\section*{Premises and conventions}

A sampling tube carries gas from a process line to a particle counter, and particles that diffuse to the tube wall on the way are not counted. The \emph{penetration} $P$ is the number of particles leaving the tube per unit time divided by the number entering per unit time. The \emph{loss} is $1-P$. We derive $P$ for a straight circular tube of inner radius $R$ and length $L$ that carries a volumetric flow rate $Q$, and for particles of one size with diffusion coefficient $D$. The coordinate $r$ is the distance from the axis, and $z$ is the distance from the inlet.

The results hold under the following premises.

\begin{enumerate}
\item The gas is Newtonian, with constant density, temperature and viscosity $\mu$. The flow is steady, laminar and fully developed from the inlet onward, and the gas does not slip at the wall. The flow rate $Q$ is taken at the temperature and pressure inside the tube.
\item The particles are dilute: they do not change the flow or collide with one another. They do not form or change size in the tube, and their number concentration $c(r,z)$ is steady and axially symmetric.
\item The particles move with the gas and diffuse according to Fick's law with constant $D$. Gravity, inertia, electric forces and thermophoresis are excluded.
\item The wall is absorbing: a particle that reaches it stays there. Particles count as points in this condition, so $c=0$ at $r=R$.
\item The concentration at the inlet has the uniform value $c_0$.
\item Diffusion along the axis is omitted, so that axial transport is by the flow. Step 8 calculates the effect of the omitted term on the slowest decay rate.
\end{enumerate}

\section*{Step 1: The velocity profile}

In fully developed flow the axial velocity $u$ is a function of $r$ alone, and the viscous force on each gas element balances the pressure force. With a pressure drop $\Delta p$ over the length $L$, the Navier--Stokes equation reduces to
\begin{equation}
\frac{\mu}{r}\frac{d}{dr}\left(r\frac{du}{dr}\right)=-\frac{\Delta p}{L}.
\end{equation}
Integrate twice, requiring $u$ to be finite on the axis and zero at the wall. This gives $u=\Delta p\,(R^2-r^2)/(4\mu L)$. Integrating $2\pi r u$ over the radius gives the flow rate, $Q=\pi R^4\Delta p/(8\mu L)$. In terms of the mean velocity $U$, therefore,
\begin{equation}
u(r)=2U\left(1-\frac{r^2}{R^2}\right),\qquad U=\frac{Q}{\pi R^2},\qquad \Delta p=\frac{8\mu LQ}{\pi R^4}.
\label{eq:flow}
\end{equation}

\section*{Step 2: The particle balance}

By premise 3 the particle flux density is the sum of a convective part, $uc$ along the axis, and a diffusive part, $-D\nabla c$. By premise 2 its divergence vanishes. Since $u$ does not depend on $z$, the balance in cylindrical coordinates is
\begin{equation}
u(r)\frac{\partial c}{\partial z}=D\left[\frac{1}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)+\frac{\partial^2c}{\partial z^2}\right].
\label{eq:balance}
\end{equation}
Introduce the dimensionless variables
\begin{equation}
s=\frac{r}{R},\qquad \xi=\frac{\pi Dz}{Q},\qquad \theta=\frac{c}{c_0}.
\end{equation}
The outlet lies at $\xi=x$, where
\begin{equation}
x=\frac{\pi DL}{Q}.
\label{eq:x}
\end{equation}
The convective term of Eq.~\eqref{eq:balance} carries the factor $2U\cdot\pi D/Q=2D/R^2$, and the radial diffusion term carries the factor $D/R^2$. Dividing the equation by $c_0D/R^2$ removes the radius from both:
\begin{equation}
2(1-s^2)\frac{\partial\theta}{\partial\xi}=\frac{1}{s}\frac{\partial}{\partial s}\left(s\frac{\partial\theta}{\partial s}\right)+\varepsilon\frac{\partial^2\theta}{\partial\xi^2},\qquad \varepsilon=\left(\frac{\pi DR}{Q}\right)^2.
\label{eq:scaled}
\end{equation}
Premise 6 drops the last term. Multiplying by $s$ and writing $w(s)=s(1-s^2)$, we obtain
\begin{equation}
2w\frac{\partial\theta}{\partial\xi}=\frac{\partial}{\partial s}\left(s\frac{\partial\theta}{\partial s}\right),\qquad \theta(s,0)=1,\qquad \theta(1,\xi)=0,
\label{eq:problem}
\end{equation}
with $\theta$ regular on the axis. The two conditions are premises 5 and 4, in that order.

\section*{Step 3: Why the diameter drops out}

Particles cross the outlet at the local gas velocity, so the concentration has to be weighted with $u$ when they are counted. The inlet receives $Qc_0$ particles per unit time. With Eq.~\eqref{eq:flow},
\begin{equation}
P=\frac{1}{Qc_0}\int_0^R u(r)\,c(r,L)\,2\pi r\,dr=4\int_0^1 w(s)\,\theta(s,x)\,ds.
\label{eq:P}
\end{equation}
Because $\int_0^1w\,ds=1/4$, a tube of zero length has $P=1$.

Problem~\eqref{eq:problem} contains no parameter, and its solution is unique. To see this, let $v$ be the difference of two solutions, multiply its equation by $v$, and integrate by parts:
\begin{equation}
\frac{d}{d\xi}\int_0^1wv^2\,ds=-\int_0^1s\left(\frac{\partial v}{\partial s}\right)^2ds\le0.
\end{equation}
The integral on the left starts at zero, cannot grow and cannot be negative, so $v=0$. One function $\theta(s,\xi)$ thus serves every tube that meets the premises, and Eq.~\eqref{eq:P} makes $P$ a function of $x$ alone. At fixed $D$, $L$ and $Q$, the penetration is independent of the tube diameter.

The cancellation can be read in terms of two times. The mean residence time is $\tau=L/U=\pi R^2L/Q$, and the time scale for diffusion across the tube is $R^2/D$. Their ratio is
\begin{equation}
\frac{\tau}{R^2/D}=\frac{\pi DL}{Q}=x.
\label{eq:times}
\end{equation}
Doubling the diameter at fixed $Q$ multiplies both times by four and leaves the ratio unchanged. If the mean velocity is held fixed instead, $Q$ grows as $R^2$ and $x=DL/(UR^2)$ falls.

To find the function $P(x)$ we shall also use its slope. Differentiate Eq.~\eqref{eq:P} and insert Eq.~\eqref{eq:problem}; the integrand becomes a derivative with respect to $s$, and
\begin{equation}
\frac{dP}{dx}=2\left.\frac{\partial\theta}{\partial s}\right|_{s=1,\ \xi=x}.
\label{eq:wall}
\end{equation}
This states that the particles missing from the stream are those that have diffused into the wall.

\section*{Step 4: The radial modes}

Look for solutions that keep their radial shape while they decay, $\theta=\phi(s)e^{-\beta\xi}$. Substitution in Eq.~\eqref{eq:problem} gives
\begin{equation}
(s\phi')'+\lambda^2w\phi=0,\qquad \phi(1)=0,\qquad \beta=\frac{\lambda^2}{2},
\label{eq:modes}
\end{equation}
where a prime denotes the derivative with respect to the argument. We normalize by $\phi(0)=1$. Multiplying by $\phi$ and integrating by parts gives $\lambda^2\int_0^1w\phi^2ds=\int_0^1s\phi'^2ds$. Hence $\lambda^2$ is positive and every mode decays; we take $\lambda>0$.

The change of variable $t=\lambda s^2$ turns Eq.~\eqref{eq:modes} into $t\,d^2\phi/dt^2+d\phi/dt+(\lambda-t)\phi/4=0$. Setting $\phi=e^{-t/2}W(t)$ then removes the term proportional to $t\phi$:
\begin{equation}
tW''+(1-t)W'-aW=0,\qquad a=\frac12-\frac{\lambda}{4}.
\end{equation}
This is Kummer's equation. For a power series $W=\sum_kb_kt^k$ it requires $(k+1)^2b_{k+1}=(k+a)b_k$. With $b_0=1$ the series is the confluent hypergeometric function $M(a,1,t)$. The second solution diverges logarithmically at $t=0$ and is rejected, so
\begin{equation}
\phi(s)=e^{-\lambda s^2/2}\,M\!\left(\frac12-\frac{\lambda}{4},\,1,\,\lambda s^2\right).
\label{eq:phi}
\end{equation}
The wall condition selects the allowed values $\lambda_1<\lambda_2<\dots$ as the positive roots of
\begin{equation}
M\!\left(\frac12-\frac{\lambda}{4},\,1,\,\lambda\right)=0.
\label{eq:roots}
\end{equation}
The corresponding modes and decay rates are written $\phi_n$ and $\beta_n=\lambda_n^2/2$.

\section*{Step 5: The penetration as a series}

Multiply the equation for $\phi_n$ by $\phi_k$, subtract the same expression with the indices exchanged, and integrate. The boundary terms vanish, because $s=0$ on the axis and both modes are zero at the wall. What remains is
\begin{equation}
(\lambda_n^2-\lambda_k^2)\int_0^1w\,\phi_n\phi_k\,ds=0,
\end{equation}
so different modes are orthogonal with weight $w$. Equation~\eqref{eq:modes} is the radial eigenvalue problem of the Laplacian on a disc with zero boundary values and with a weight, $1-s^2$, that is bounded and positive inside the disc. By the spectral theorem for such problems, the modes form a complete set for radial functions that are square integrable with weight $w$.

Define
\begin{equation}
I_n=\int_0^1w\phi_n\,ds=-\frac{\phi_n'(1)}{\lambda_n^2},\qquad N_n=\int_0^1w\phi_n^2\,ds,
\label{eq:integrals}
\end{equation}
where the second form of $I_n$ follows by integrating Eq.~\eqref{eq:modes} once. Expand the inlet profile $\theta=1$ in the modes, multiply by $w\phi_n$ and integrate. By orthogonality the coefficient of $\phi_n$ is $I_n/N_n$, and thus $\theta=\sum_n(I_n/N_n)\phi_n e^{-\beta_n\xi}$. Equation~\eqref{eq:P} supplies one more factor $4I_n$ to each term:
\begin{equation}
P(x)=\sum_{n=1}^{\infty}A_ne^{-\beta_nx},\qquad A_n=\frac{4I_n^2}{N_n}.
\label{eq:series}
\end{equation}
No $I_n$ is zero, since a solution of Eq.~\eqref{eq:modes} with $\phi(1)=\phi'(1)=0$ would vanish everywhere. All the $A_n$ are therefore positive, and $P$ falls steadily as $x$ grows. Parseval's identity for the inlet profile gives $\sum_nA_n=4\int_0^1w\,ds=1$.

Solving Eq.~\eqref{eq:roots} and evaluating the integrals~\eqref{eq:integrals} numerically gives the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $\lambda_n$ & $\beta_n$ & $A_n$\\
\hline
1 & 2.7044 & 3.657 & 0.8191\\
2 & 6.6790 & 22.30 & 0.0975\\
3 & 10.6734 & 56.96 & 0.0325\\
4 & 14.6711 & 107.6 & 0.0154\\
5 & 18.6699 & 174.3 & 0.0088\\
\hline
\end{tabular}
\end{center}

Let $P_J$ be the sum of the first $J$ terms. Each omitted term decays at least as fast as $e^{-\beta_{J+1}x}$, and the omitted coefficients add up to one minus the retained ones. Hence
\begin{equation}
0<P-P_J\le\left(1-\sum_{n=1}^{J}A_n\right)e^{-\beta_{J+1}x}.
\label{eq:bound}
\end{equation}
For $J=5$ the bracket is $0.0267$ and the rate is $\beta_6=256.9$.

\section*{Step 6: Large $x$}

Take $J=1$ in Eq.~\eqref{eq:bound} and divide by $P_1=A_1e^{-\beta_1x}$:
\begin{equation}
0<\frac{P-P_1}{P_1}\le\frac{1-A_1}{A_1}\,e^{-(\beta_2-\beta_1)x}.
\end{equation}
The right side tends to zero as $x$ grows, so the first mode takes over:
\begin{equation}
P\simeq 0.819\,\exp(-3.66\,x)\qquad\text{for large }x.
\label{eq:large}
\end{equation}
The bound on the relative difference falls to 1\% at $x=0.166$ and is smaller beyond that point. The prefactor is less than one because the remaining share, $1-A_1=0.181$, of the entering particle flow belongs to the higher modes, which die out nearer the inlet.

\section*{Step 7: Small $x$}

As $x\to0$, ever more terms of the series contribute, so we return to the differential equation. Near the inlet the depleted region is a thin layer at the wall. With the scaled wall distance $y=1-s$, for which $1-s^2=y(2-y)$, Eq.~\eqref{eq:problem} reads
\begin{equation}
2y(2-y)\frac{\partial\theta}{\partial\xi}=\frac{\partial^2\theta}{\partial y^2}-\frac{1}{1-y}\frac{\partial\theta}{\partial y}.
\label{eq:layer}
\end{equation}
In a layer of thickness $\delta\ll1$ the left side is of order $\delta/\xi$ and the right side is of order $1/\delta^2$. They balance when $\delta^3$ is proportional to $\xi$. We choose the constant so as to simplify the next equations:
\begin{equation}
\delta=\left(\frac{9\xi}{4}\right)^{1/3},\qquad \eta=\frac{y}{\delta}.
\end{equation}
Now treat $\theta$ as a function of $\eta$ and $\delta$. Since $d\delta/d\xi=3/(4\delta^2)$, the chain rule turns Eq.~\eqref{eq:layer}, multiplied by $\delta^2$, into
\begin{equation}
3\eta\left(1-\frac{\delta\eta}{2}\right)\left(\delta\frac{\partial\theta}{\partial\delta}-\eta\frac{\partial\theta}{\partial\eta}\right)=\frac{\partial^2\theta}{\partial\eta^2}-\frac{\delta}{1-\delta\eta}\frac{\partial\theta}{\partial\eta}.
\label{eq:stretched}
\end{equation}
We seek an asymptotic expansion $\theta=f(\eta)+\delta\,g(\eta)+O(\delta^2)$. The wall condition requires $f(0)=g(0)=0$. Outside the layer the gas still has its inlet concentration, so $f\to1$ and $g\to0$ as $\eta\to\infty$.

The terms of Eq.~\eqref{eq:stretched} without $\delta$ give $f''+3\eta^2f'=0$, whence $f'$ is proportional to $e^{-\eta^3}$. The integral of $e^{-\eta^3}$ from zero to infinity is $\Gamma(4/3)$, where $\Gamma$ is the gamma function, so the conditions on $f$ give
\begin{equation}
f(\eta)=\frac{1}{\Gamma(4/3)}\int_0^{\eta}e^{-t^3}\,dt,\qquad f'(0)=\frac{1}{\Gamma(4/3)}.
\end{equation}
The terms of first order in $\delta$ give
\begin{equation}
g''+3\eta^2g'-3\eta g=\left(1+\frac32\eta^3\right)f'.
\end{equation}
On the right, the term $1$ comes from the curvature of the wall and the term in $\eta^3$ from the curvature of the velocity profile. Using $f''=-3\eta^2f'$, one finds that the left side maps the trial function $\eta^2f'$ to $(2-15\eta^3)f'$, and the trial function $\eta(1-f)$ to $-2f'$. Both vanish at the wall and at infinity. Matching first the term in $\eta^3$ and then the other term fixes their coefficients:
\begin{equation}
g(\eta)=-\frac{1}{10}\eta^2f'-\frac35\eta(1-f),\qquad g'(0)=-\frac35.
\end{equation}
At the wall, $\partial\theta/\partial s=-\partial\theta/\partial y=-[f'(0)/\delta+g'(0)+O(\delta)]$. Equation~\eqref{eq:wall} therefore becomes
\begin{equation}
-\frac{dP}{dx}=\frac{2}{\Gamma(4/3)}\left(\frac{4}{9x}\right)^{1/3}-\frac65+O(x^{1/3}).
\end{equation}
Integrating from $P(0)=1$, and using $3\,(4/9)^{1/3}=12^{1/3}$, we find the loss:
\begin{equation}
1-P=Bx^{2/3}-\frac65x+O(x^{4/3}),\qquad B=\frac{12^{1/3}}{\Gamma(4/3)}=2.56.
\label{eq:small}
\end{equation}
To leading order the loss is $2.56\,x^{2/3}$. At this order, halving the loss requires $Q/L$ to rise by the factor $2^{3/2}$. The second term reaches one tenth of the first at $x=(B/12)^3=0.0098$.

The next table compares the loss from the limiting forms with the loss from five terms of the series. By Eq.~\eqref{eq:bound}, the error bound of the five-term column is largest in the first row, where it is $1.6 \times 10^{-4}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $1-P_5$ & $Bx^{2/3}$ & $Bx^{2/3}-6x/5$ & $1-P_1$\\
\hline
0.02 & 0.164 & 0.189 & 0.165 & 0.239\\
0.08 & 0.372 & 0.476 & 0.380 & 0.389\\
0.20 & 0.605 & 0.877 & 0.637 & 0.606\\
\hline
\end{tabular}
\end{center}

The two-term form agrees with the series to within 1\% of the loss in the first row, and the single mode does so in the last row.

Steps 6 and 7 give the limiting forms that the figure compares with the five-term series, with the loss plotted against $x$ on logarithmic axes. The two-term form follows the series at small $x$, where the leading term alone is already too high, and the first mode takes over at large $x$; the vertical line marks $x=0.166$, the threshold found in Step 6. Each form overestimates the loss outside its own range, and both small-$x$ forms eventually exceed one, whereas the series levels off at complete loss.

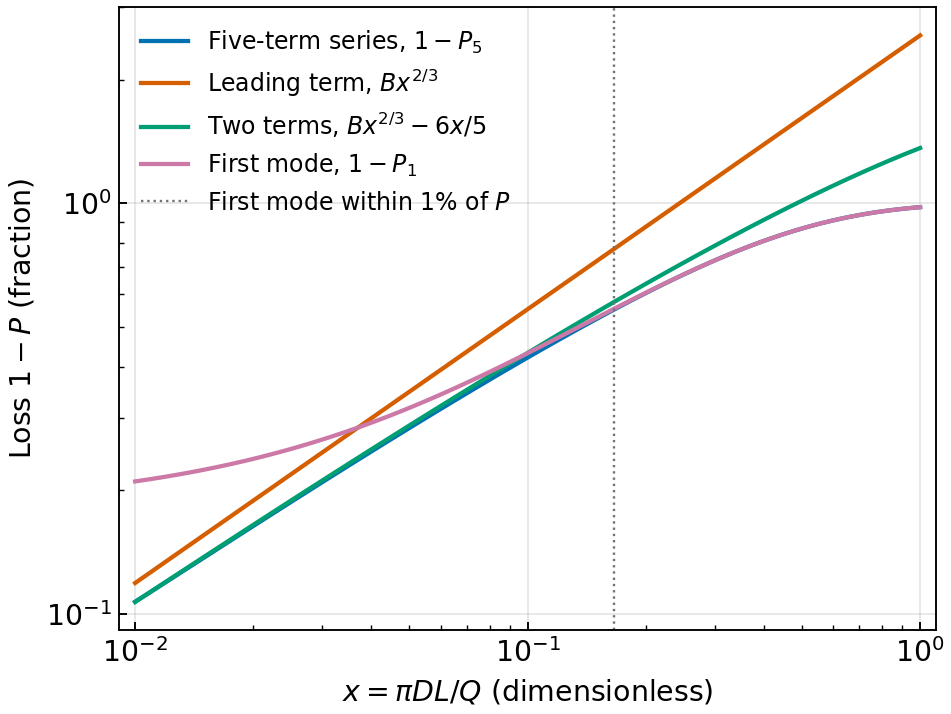

\section*{Step 8: The omitted axial diffusion}

The radius survives in Eq.~\eqref{eq:scaled} through $\varepsilon$. If that term is kept, a mode $\phi(s)e^{-\beta\xi}$ obeys
\begin{equation}
(s\phi')'+\left(2\beta w+\varepsilon\beta^2s\right)\phi=0.
\end{equation}
Multiply this by $\phi_1$, subtract $\phi$ times Eq.~\eqref{eq:modes} for $\phi_1$, and integrate. The boundary terms vanish as in Step 5, leaving $2(\beta-\beta_1)\int_0^1w\phi\phi_1\,ds+\varepsilon\beta^2\int_0^1s\phi\phi_1\,ds=0$. For the slowest mode, to first order in $\varepsilon$, we may put $\phi=\phi_1$ in the integrals and $\beta=\beta_1$ in the second term:
\begin{equation}
\frac{\beta-\beta_1}{\beta_1}=-\kappa\varepsilon,\qquad \kappa=\frac{\beta_1}{2N_1}\int_0^1s\phi_1^2\,ds=2.29.
\label{eq:axial}
\end{equation}
Axial diffusion thus lowers the slowest decay rate by the fraction $\kappa\varepsilon$.

\section*{Illustration: silica particles in a nitrogen line}

A counter draws $Q=15$~cm$^3$/s from a high-purity nitrogen line through a tube of length $L=10$~m. The gas in the tube is at $T=295$~K and $p=100$~kPa, and the particles are silica spheres of diameter $d=20$~nm. We adopt premises 1 to 6 and model the nitrogen as an ideal gas of molecular mass $m=28$~amu with an assumed viscosity $\mu=1.8 \times 10^{-5}$~Pa\,s. With $k_B$ the Boltzmann constant, its density is $\rho=pm/(k_BT)=1.14$~kg/m$^3$. We define its mean free path by
\begin{equation}
\ell=\frac{\mu}{p}\sqrt{\frac{\pi k_BT}{2m}}=66.8\ \mathrm{nm}.
\end{equation}
The drag on a sphere per unit velocity is modeled as the Stokes value $3\pi\mu d$ divided by a slip factor $C=1+\alpha\,(2\ell/d)$, with an assumed coefficient $\alpha=1.6$. This gives $C=11.7$. The numbers that follow rest on the assumed $\mu$ and $\alpha$ and are results of this model. By the Einstein relation, $D$ is $k_BT$ divided by the drag per unit velocity:
\begin{equation}
D=\frac{k_BTC}{3\pi\mu d}=1.40 \times 10^{-8}\ \mathrm{m^2/s}.
\end{equation}

Equation~\eqref{eq:x} gives $x=0.0294$. Five terms of Eq.~\eqref{eq:series} give $P=0.793$, with a truncation error of at most $1.4 \times 10^{-5}$. The loss is $20.7$\%. For comparison, the leading term of Eq.~\eqref{eq:small} gives $24.4$\%, and its two terms together give $20.9$\%. The concentration delivered to the counter has to be multiplied by $1/P=1.26$ to recover the inlet concentration at this particle size.

The table applies Eqs.~\eqref{eq:flow}, \eqref{eq:times} and \eqref{eq:axial} to two tubes at this length and flow rate.

\begin{center}
\begin{tabular}{lcc}
\hline
Inner diameter $2R$ (mm) & 4 & 8\\
\hline
Mean velocity $U$ (m/s) & $1.19$ & $0.298$\\
Reynolds number $2\rho UR/\mu$ & $303$ & $151$\\
Pressure drop $\Delta p$ (Pa) & $430$ & $26.9$\\
Residence time $\tau$ (s) & $8.38$ & $33.5$\\
Axial correction $\kappa\varepsilon$ & $7.9 \times 10^{-11}$ & $3.2 \times 10^{-10}$\\
$x=D\tau/R^2$ & $0.0294$ & $0.0294$\\
Penetration $P$ & $0.793$ & $0.793$\\
\hline
\end{tabular}
\end{center}

The wider tube has one sixteenth of the pressure drop and four times the residence time, and it loses the same fraction of the particles. To reduce the loss at fixed $D$, the ratio $L/Q$ has to fall. Setting the two terms of Eq.~\eqref{eq:small} equal to a target loss of $10$\% gives $x=0.0090$. Under the same premises, and for either diameter, this target is met by shortening the tube to $3.1$~m at the original flow rate, or by raising the flow rate to $49$~cm$^3$/s at the original length.